Student: I expect N scratches deeper than d₀ on one tungsten wafer polished with an alumina slurry. Can't I say that the deepest scratch lies where the expected number of deeper ones has dropped to one?

Lecturer: An expected number of one still leaves room for none, or for several. You need the probability of none, and that takes premises. Here they are.

Premise 1. The depth d of a scratch runs from the surrounding polished surface to the scratch's lowest point. We count the scratches deeper than a threshold d₀ > 0.

Premise 2. The number K of counted scratches on the wafer is Poisson distributed with mean N > 0:

P(K = k) = e^(−N) N^k / k!,  k = 0, 1, 2, …

Premise 3. The counted depths are independent of one another and of K. Each exceeds d with probability

s(d) = (d/d₀)^(−m),  d ≥ d₀,  m > 0.

Convention. D is the greatest counted depth. If nothing is counted, we set D = d₀.

Student: You made the total count Poisson. I need the count beyond some larger depth d. Why should that be Poisson too?

Lecturer: Call that count J. Given K = k, each scratch independently passes d with probability s, so J is binomial. To get J = j we need k = j + l, where l scratches stay at or above the level d, that is, no deeper than d. Summing over l:

P(J = j) = Σ_l e^(−N) [N^(j+l)/(j+l)!] · [(j+l)!/(j! l!)] s^j (1−s)^l

The factorials (j+l)! cancel, and the factors with j come out of the sum:

P(J = j) = e^(−N) [(Ns)^j/j!] Σ_l [N(1−s)]^l / l!

The sum over l = 0, 1, 2, … is the exponential series, e^(N(1−s)). Hence

P(J = j) = e^(−Ns) (Ns)^j / j!

So J is Poisson with mean Ns = N (d/d₀)^(−m).

Student: And the deepest scratch?

Lecturer: D ≤ d means that no scratch is deeper than d, which is J = 0. Put j = 0:

G(d) = P(D ≤ d) = exp[−N (d/d₀)^(−m)],  d ≥ d₀.

For d > d₀ this function is continuous, so D = d has probability zero there and P(D < d) has the same value.

Student: I'd like to see it without J. If there are k scratches, all of them must be no deeper than d. That has probability (1−s)^k.

Lecturer: Then average over k:

Σ_k e^(−N) (N^k/k!) (1−s)^k = e^(−N) e^(N(1−s)) = e^(−Ns).

It agrees. The term k = 0 contributes e^(−N), the probability of a wafer with no counted scratch, and our convention puts that case at D = d₀.

Student: A Fréchet distribution covers all positive depths. Yours starts at d₀. Are they the same?

Lecturer: They coincide from d₀ upward. Define the scale σ = d₀ N^(1/m). Then

G(d) = exp[−(d/σ)^(−m)],  d ≥ d₀,

which is the Fréchet form with shape m and scale σ. A full Fréchet distribution spreads the probability e^(−N) over depths between 0 and d₀. Ours places the same e^(−N) at d₀, because the premises say nothing about shallower scratches.

Student: Then the density above d₀ can't integrate to one.

Lecturer: Right, and we can check what it gives. Differentiating G,

g(d) = (mN/d₀) (d/d₀)^(−m−1) exp[−N (d/d₀)^(−m)],  d > d₀.

Substitute u = N (d/d₀)^(−m). As d runs from d₀ to infinity, u runs from N down to 0, and g(d) dd = −e^(−u) du. Therefore

∫ g(d) dd = ∫₀^N e^(−u) du = 1 − e^(−N).

Adding the e^(−N) at d₀ gives one.

Student: Now the median. Set G = 1/2 and solve?

Lecturer: First ask whether a solution exists. G increases strictly from e^(−N) at d₀ toward 1. It crosses 1/2 above d₀ when e^(−N) < 1/2, that is, when N > ln 2. Then

N (d/d₀)^(−m) = ln 2
(d/d₀)^m = N/ln 2
d_med = d₀ (N/ln 2)^(1/m).

If N ≤ ln 2, at least half the probability already sits at d₀, and the median of D is d₀.

The same steps give the depth d_q that D stays within with probability q, for e^(−N) < q < 1:

d_q = d₀ [N/ln(1/q)]^(1/m).

Student: What became of my first guess, the depth where the expected number is one?

Lecturer: N (d/d₀)^(−m) = 1 gives d = σ. For N ≥ 1 this depth is at least d₀, and G(σ) = e^(−1) = 0.368. The deepest scratch exceeds your guess with probability 0.632. The median is larger than σ by the factor (1/ln 2)^(1/m), which exceeds one because ln 2 < 1.

Student: Suppose I know that there are exactly n scratches. Does the Poisson law still hold?

Lecturer: No, premise 2 has changed. The probability becomes (1−s)^n. For 0 < s < 1 we have ln(1−s) < −s, so (1−s)^n < e^(−ns): at equal expected number, the fixed count makes a deep maximum more probable. The two laws merge in a limit. Hold x = ns fixed and let n grow:

(1 − x/n)^n → e^(−x).

Student: Here's a stronger objection. What if one agglomerate of alumina makes several scratches at once? They wouldn't be independent.

Lecturer: Let's compute a simple case. Suppose that each agglomerate makes c scratches of equal depth, that the number of agglomerates is Poisson with mean N/c, and that their depths follow premise 3 independently. The expected number of scratches deeper than d is

c · (N/c) · s = Ns,

the same as before. But D ≤ d now requires that no agglomerate cuts deeper than d, so

P(D ≤ d) = exp[−(N/c) (d/d₀)^(−m)].

The expected number alone therefore doesn't fix the law of the deepest scratch. For N/c > ln 2 the median is smaller by the factor c^(−1/m).

Student: Fine, I accept independent scratches. Give me numbers for the single wafer.

Lecturer: We take a model wafer. The counting threshold is d₀ = 10 nm. We assume an expected count N = 40 for the whole wafer and a tail exponent m = 3. These stand for the combined action of slurry, pad and tungsten, so the results belong to the model. Since N > ln 2, the median formula applies:

d_med = d₀ (N/ln 2)^(1/m) = 38.6 nm.

Your guess σ would have been 34.2 nm.

Student: I have one wafer, though, and one deepest scratch. What does a median tell me?

Lecturer: Before inspection, the model gives equal probabilities to a deepest scratch on either side of 38.6 nm. For a higher confidence, take q = 0.95. The deepest scratch then stays within

d_q = 92.0 nm

with that probability.

Student: My depth limit is 60 nm. The expected number of scratches beyond it is N (d/d₀)^(−m) = 0.185. Is that my risk of a violation?

Lecturer: It's the expected number of violations. A wafer with two of them adds two to that count, yet it is one violating wafer. The risk is the probability of at least one:

P(D > 60 nm) = 1 − exp(−0.185) = 0.169.

The expected number of scratches beyond a depth limit d is set against the probability of at least one, with d₀ = 10 nm, N = 40 and m = 3 held fixed. At d = σ the expected number is one, but the probability is only 0.632. For shallower limits the gap widens, while for deep limits the two curves nearly merge.

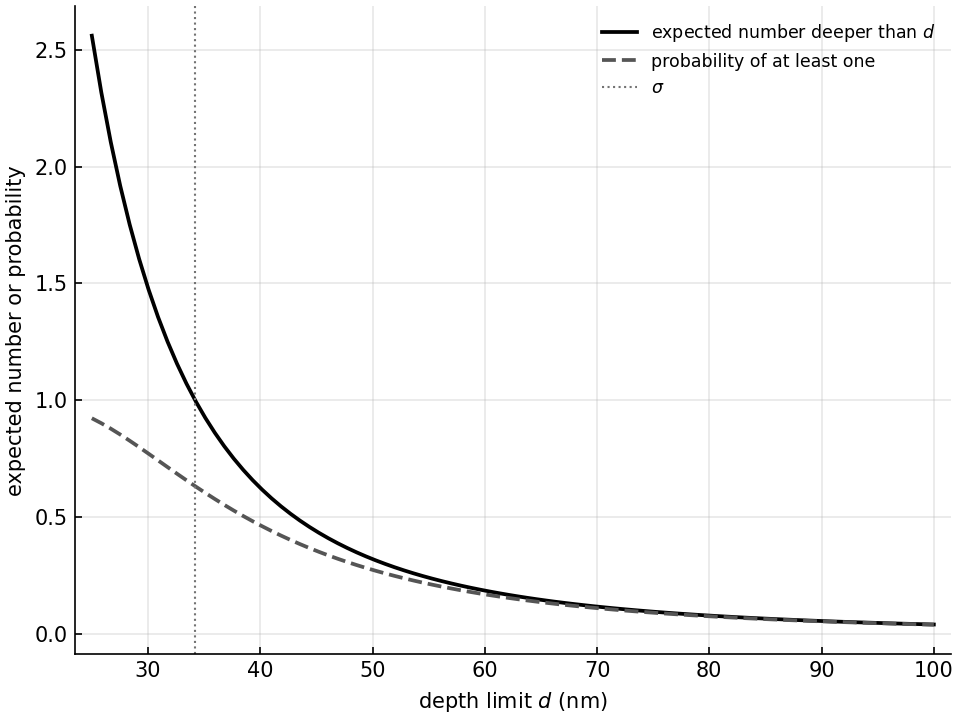

Student: And if I want to halve the median by removing scratches, do I halve N?

Lecturer: With d₀ and m fixed, the median varies as N^(1/m), so halving it requires dividing N by 2^m. Here N must fall from 40 to 5. That is still above ln 2, so the formula holds at the new count and gives a median of 19.3 nm.